\section*{Growth or decay of a corrugation during overgrowth}

A crystal grows from the vapour on a surface that carries a shallow corrugation of wavenumber $q$. Vapour diffusion feeds the crests more than the troughs, while capillarity moves material from crests to troughs. The aim is the rate $\sigma$ at which the corrugation amplitude grows ($\sigma>0$) or decays ($\sigma<0$), and the wavenumber that separates the two cases.

\subsection*{1. Premises and conventions}

The coordinate $x$ runs across the corrugation and $z$ points from the crystal into the vapour. The frame moves upward with the mean surface at the mean growth rate $v$. In this frame the surface is
\begin{equation}
z=\eta(x,t)=\varepsilon(t)\cos qx ,\qquad q\varepsilon\ll 1 ,
\label{eq:surface}
\end{equation}
and terms of second order in $\varepsilon$ are dropped. The amplitude $\varepsilon$ is half the crest-to-trough height. The amplitude growth rate is $\sigma=\varepsilon^{-1}\,d\varepsilon/dt$.

\begin{enumerate}
\item \textbf{Continuum vapour.} The growth-limiting species has concentration $c$ and a constant diffusivity $D$. Its mean free path is much shorter than $1/q$, so Fick's law holds on the scale of the corrugation.
\item \textbf{Quasi-steady vapour.} The motion of the surface is dropped from the vapour balance. This requires $v\ll k$, $|\sigma|L\ll k$, $v\delta\ll D$ and $|\sigma|\ll Dq^2$, with $k$, $L$ and $\delta$ as defined below.
\item \textbf{Incorporation.} The flux taken up per unit surface area is $kc$. The reaction velocity $k$ is the same at every slope and curvature. Each incorporated atom adds a crystal volume $\Omega$ at the place where it lands.
\item \textbf{Supply.} The concentration is held at a fixed value on the plane $z=\delta$. The diffusion layer is thick in the sense $q\delta\gg 1$.
\item \textbf{Capillarity.} The surface energy $\gamma$ is isotropic. Surface diffusion driven by capillarity redistributes growth units of volume $\Omega$, with uniform surface diffusivity $D_s$ and uniform areal density $n_s$ of mobile units. The temperature $T$ is uniform.
\end{enumerate}

The ratio
\begin{equation}
L=\frac{D}{k}
\label{eq:L}
\end{equation}
is a length, and it will measure how strongly diffusion competes with incorporation.

\subsection*{2. The flat surface}

For $\varepsilon=0$ the steady diffusion equation is $d^2c_0/dz^2=0$, so $c_0$ is linear in $z$. Let $c_s$ be its value at the surface and $G$ its slope. The diffusive flux towards the crystal equals the flux taken up:
\begin{equation}
DG=kc_s ,\qquad\text{hence}\qquad G=\frac{c_s}{L},\qquad c_0(z)=c_s\left(1+\frac zL\right).
\label{eq:base}
\end{equation}
The mean growth rate is the volume deposited per unit area and time,
\begin{equation}
v=\Omega k c_s .
\label{eq:v}
\end{equation}

\paragraph{Predict.} A crest reaches a distance $\varepsilon$ into the vapour. If the concentration field did not respond to the corrugation, at what rate would the amplitude grow?

\paragraph{Check.} The crest would meet the concentration $c_s+G\varepsilon$. Its excess growth rate would be $\Omega kG\varepsilon=(v/L)\varepsilon$, which gives $\sigma=v/L$. The field does respond, and the next section finds by how much.

\subsection*{3. The vapour above the corrugation}

Write $c=c_0(z)+c_1(x,z)$, where $c_1$ is of first order in $\varepsilon$. Premises 1 and 2 give Laplace's equation for $c_1$, and premise 4 gives $c_1=0$ at $z=\delta$. The surface forces the field with the pattern $\cos qx$, so $c_1=f(z)\cos qx$ with $f''=q^2f$. The solution that vanishes at $z=\delta$ is
\begin{equation}
c_1=A\varepsilon\,\frac{\sinh q(\delta-z)}{\sinh q\delta}\,\cos qx .
\label{eq:c1}
\end{equation}

The constant $A$ follows from the flux balance on the corrugated surface. With the unit normal pointing into the vapour, this balance reads
\begin{equation}
D\,\frac{\partial_z c-\eta_x\,\partial_x c}{\sqrt{1+\eta_x^2}}=kc
\qquad\text{at } z=\eta .
\label{eq:bc}
\end{equation}
Two simplifications hold to first order. The square root differs from 1 by a term of order $\varepsilon^2$. The product $\eta_x\,\partial_xc$ is also of order $\varepsilon^2$, because $c_0$ does not depend on $x$.

On the left, the slope of $c_0$ is $G$ at every height, and $c_1$ adds $\partial_zc_1$ at $z=0$. On the right, $c_0$ at the displaced surface is $c_s+G\eta$, and $c_1$ adds its value at $z=0$. The zeroth-order terms cancel by (\ref{eq:base}). Dividing the rest by $\varepsilon\cos qx$ leaves
\begin{equation}
-D\,q\coth(q\delta)\,A=k\,(G+A).
\label{eq:Aeq}
\end{equation}

\paragraph{Predict.} Before solving for $A$, decide its sign. Is the vapour just above a crest enriched or depleted relative to $c_0$ at the same height?

\paragraph{Check.} Division of (\ref{eq:Aeq}) by $k$ and use of $L=D/k$ give
\begin{equation}
A=-\frac{G}{1+qL\coth q\delta} .
\label{eq:A}
\end{equation}
The sign is negative: the crest takes up more and depletes the vapour above it. Since $|A|<G$, the depletion cancels only part of the advantage $G$.

\subsection*{4. The destabilising rate}

The concentration at the surface exceeds $c_s$ by $(G+A)\eta$. The vertical growth rate is the normal growth rate times $\sqrt{1+\eta_x^2}$, and this factor is again 1 to first order. The supply from the vapour therefore contributes
\begin{equation}
\sigma_{\mathrm{vap}}=\Omega k\,(G+A)
=\Omega kG\,\frac{qL\coth q\delta}{1+qL\coth q\delta}.
\label{eq:vap1}
\end{equation}
By (\ref{eq:base}) and (\ref{eq:v}), $\Omega kG=v/L$. Multiplying numerator and denominator by $\tanh q\delta$ then gives
\begin{equation}
\sigma_{\mathrm{vap}}=\frac{vq}{\tanh(q\delta)+qL}
\;\longrightarrow\;\frac{vq}{1+qL}
\qquad (q\delta\to\infty).
\label{eq:vap}
\end{equation}

\paragraph{Predict.} What does $\sigma_{\mathrm{vap}}$ become for a thick layer when $qL\ll1$, and what when $qL\gg1$?

\paragraph{Check.} For $qL\ll1$ it tends to $vq$: diffusion limits the supply, and a shorter period is amplified faster. For $qL\gg1$ it tends to $v/L$, the value found in Section 2 for a field that does not respond. Diffusion then evens out the lateral differences, $|A|\ll G$, and what remains is the vertical gradient of the flat-surface field. The amount by which $v/L$ exceeds $vq/(1+qL)$, as a fraction of $v/L$, follows by subtraction:
\begin{equation}
\frac{v/L-vq/(1+qL)}{v/L}=\frac{1}{1+qL}.
\label{eq:err}
\end{equation}

\subsection*{5. The stabilising rate}

Per unit length along the grooves, the surface energy is $\gamma\int\sqrt{1+\eta_x^2}\,dx$. To second order in the slope this equals
\begin{equation}
F=\gamma\int\left(1+\tfrac12\eta_x^2\right)dx .
\label{eq:F}
\end{equation}
A small change $\delta\eta$ changes $F$ by $\gamma\int\eta_x\,(\delta\eta)_x\,dx$. Integration by parts over a whole number of periods turns this into $-\gamma\int\eta_{xx}\,\delta\eta\,dx$. Adding one growth unit of volume $\Omega$ at $x$ thus costs the extra chemical potential
\begin{equation}
\mu=-\Omega\gamma\,\eta_{xx}.
\label{eq:mu}
\end{equation}
On a crest $\eta_{xx}<0$ and $\mu>0$, so units drift away from it. With the Einstein relation for the mobility, the number of units crossing unit length of a line per unit time is
\begin{equation}
J_s=-\frac{D_sn_s}{k_{\mathrm B}T}\,\frac{\partial\mu}{\partial x}.
\label{eq:Js}
\end{equation}
Conservation of volume gives the resulting change of height:
\begin{equation}
\left(\frac{\partial\eta}{\partial t}\right)_{\mathrm{cap}}
=-\Omega\,\frac{\partial J_s}{\partial x}
=-B\,\frac{\partial^4\eta}{\partial x^4},
\qquad
B=\frac{D_sn_s\gamma\,\Omega^2}{k_{\mathrm B}T}.
\label{eq:B}
\end{equation}

\paragraph{Predict.} By what factor does the capillary decay rate rise when the period is halved?

\paragraph{Check.} Four derivatives of $\cos qx$ return $q^4\cos qx$, so the contribution is $-Bq^4$. Halving the period doubles $q$ and raises the decay rate by a factor of 16.

\subsection*{6. The net rate and its threshold}

In first order the two contributions add:
\begin{equation}
\boxed{\;\sigma(q)=\frac{vq}{1+qL}-Bq^4\;}
\label{eq:sigma}
\end{equation}
To find where the sign changes, collect the terms over one denominator:
\begin{equation}
\sigma=\frac{q}{1+qL}\left[v-Bq^3(1+qL)\right].
\label{eq:factor}
\end{equation}
The product $Bq^3(1+qL)$ rises steadily from zero without bound. It therefore equals $v$ at one positive wavenumber $q_*$. The corrugation grows for $q<q_*$ and flattens for $q>q_*$.

\paragraph{Predict.} For $qL\gg1$ the term 1 beside $qL$ can be dropped. What threshold results, and does it lie above or below $q_*$?

\paragraph{Check.} The condition $Bq^4L>v$ gives flattening for
\begin{equation}
q>q_c=\left(\frac{v}{BL}\right)^{1/4}.
\label{eq:qc}
\end{equation}
At $q=q_c$ the bracket in (\ref{eq:factor}) equals $-Bq_c^3$, which is negative. Hence $q_*<q_c$. The size of the shift follows from setting $u=q_*/q_c$ and $e=1/(q_cL)$, which turns the threshold condition into
\begin{equation}
u^3(u+e)=1 .
\label{eq:u}
\end{equation}
At $e=0$ the solution is $u=1$. Differentiating with respect to $e$ at that point gives $4\,du/de+1=0$, so
\begin{equation}
q_*= q_c\left[1-\frac{1}{4q_cL}+O\!\left(\frac{1}{(q_cL)^2}\right)\right]
\simeq q_c-\frac{1}{4L}.
\label{eq:shift}
\end{equation}
The simple threshold $q_c$ is thus the leading term for $q_cL\gg1$.

\subsection*{7. How thick a layer flattens the corrugation}

With $v$, $L$ and $B$ constant in time, $\varepsilon(t)=\varepsilon_0e^{\sigma t}$. The mean thickness grown in time $t$ is $H=vt$. For $\sigma<0$, reducing the amplitude from $\varepsilon_0$ to $\varepsilon_1$ takes the thickness
\begin{equation}
H=\frac{v\ln(\varepsilon_0/\varepsilon_1)}{-\sigma}
=\frac{\ln(\varepsilon_0/\varepsilon_1)}{Bq^4/v-q/(1+qL)} .
\label{eq:H}
\end{equation}

\paragraph{Predict.} The supply is raised so that $v$ doubles, while $L$ and $B$ stay fixed. Does the required thickness double?

\paragraph{Check.} It more than doubles. The first term of the denominator is halved, but the second, which is subtracted, keeps its full size. The new denominator is therefore less than half the old one. If it is no longer positive, the corrugation does not flatten at all.

\subsection*{8. Illustration: GaAs over a grating of 300 nm period}

Take a model of GaAs overgrowth on a sinusoidal grating of period 300 nm, at a mean growth rate of 0.5 nm/s. The initial amplitude is 4 nm and the target is 0.4 nm. The model parameters are an assumed length $L$ of 10000 nm, an assumed capillary constant $B$ of 5000 nm$^4$/s and an assumed diffusion-layer thickness $\delta$ of 0.1 cm. The results belong to this model.

The wavenumber is $q=2\pi/(\text{period})=$ 0.0209 nm$^{-1}$, so $1/q$ is 47.7 nm. Premises 1 and 2 are imposed on the model vapour. In particular, its mean free path is assumed to be much shorter than this $1/q$; a vapour with a longer mean free path is outside the model.

The remaining conditions can be computed. The largest initial slope is $q\varepsilon_0=$ 0.0838, the layer has $q\delta=$ 2.09 × 10⁴, and $qL=$ 209. By (\ref{eq:err}), the vapour term lies below $v/L$ by a fraction 0.00475 of $v/L$.

\paragraph{Predict.} Compare the grating with the threshold (\ref{eq:qc}) before computing the rate. Will it flatten?

\paragraph{Check.} The threshold $q_c$ is 0.0100 nm$^{-1}$, which corresponds to a period of 628 nm. The full condition (\ref{eq:factor}) puts the limiting period at 629.9 nm. The grating has a shorter period than both, so it flattens.

The curves for capillary decay and for growth by vapour supply cross at the limiting period of 629.9 nm. They show the magnitudes of the two terms in (\ref{eq:sigma}) against the period, with $v=$ 0.5 nm/s, $L=$ 10000 nm and $B=$ 5000 nm$^4$/s held fixed. To the left of the crossing, where the grating lies, capillarity is faster and the corrugation flattens; to the right, the vapour supply is faster and the corrugation grows.

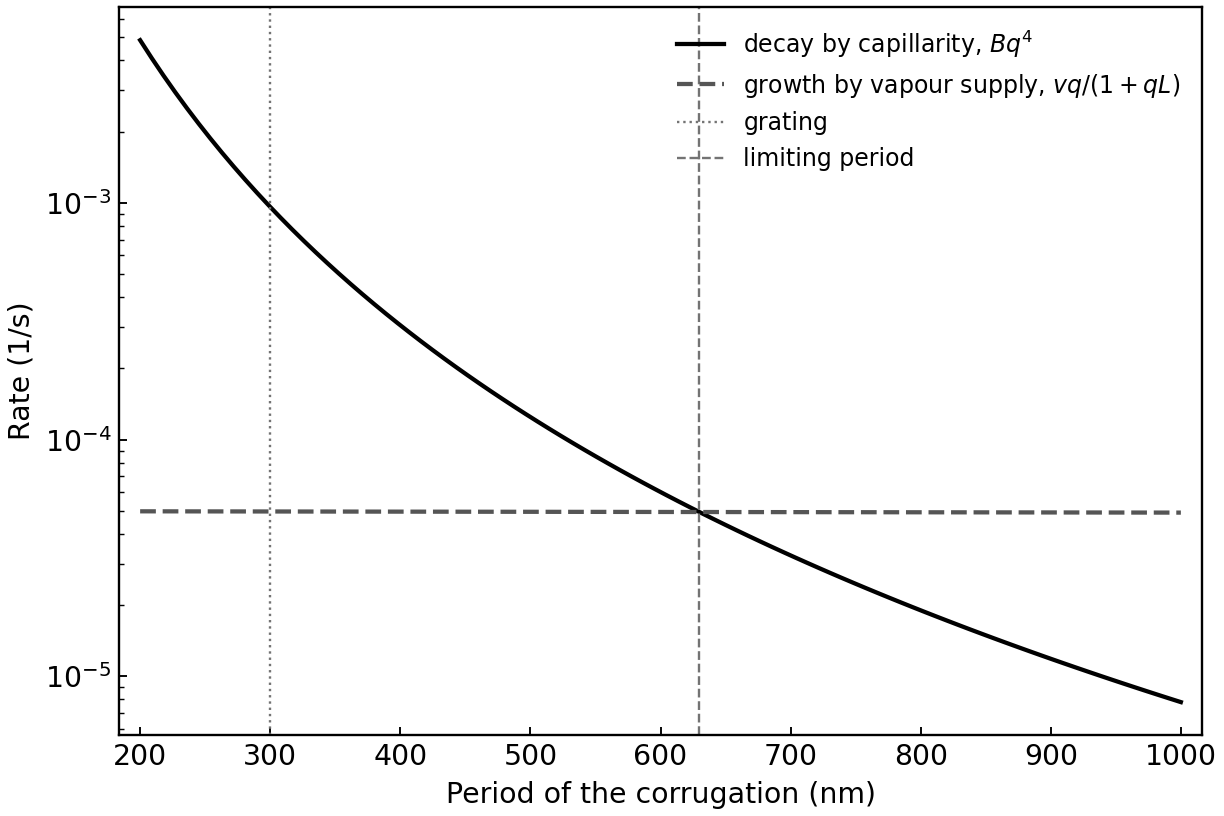

The two rates in (\ref{eq:sigma}) are
\begin{itemize}
\item growth by vapour supply: 4.98 × 10⁻⁵ s$^{-1}$;
\item decay by capillarity: 9.62 × 10⁻⁴ s$^{-1}$.
\end{itemize}
Their difference gives a net decay rate $-\sigma$ of 9.12 × 10⁻⁴ s$^{-1}$. By (\ref{eq:H}), the amplitude falls from 4 nm to 0.4 nm in 2520 s, during which the model grows a layer of mean thickness $H=$ 1260 nm.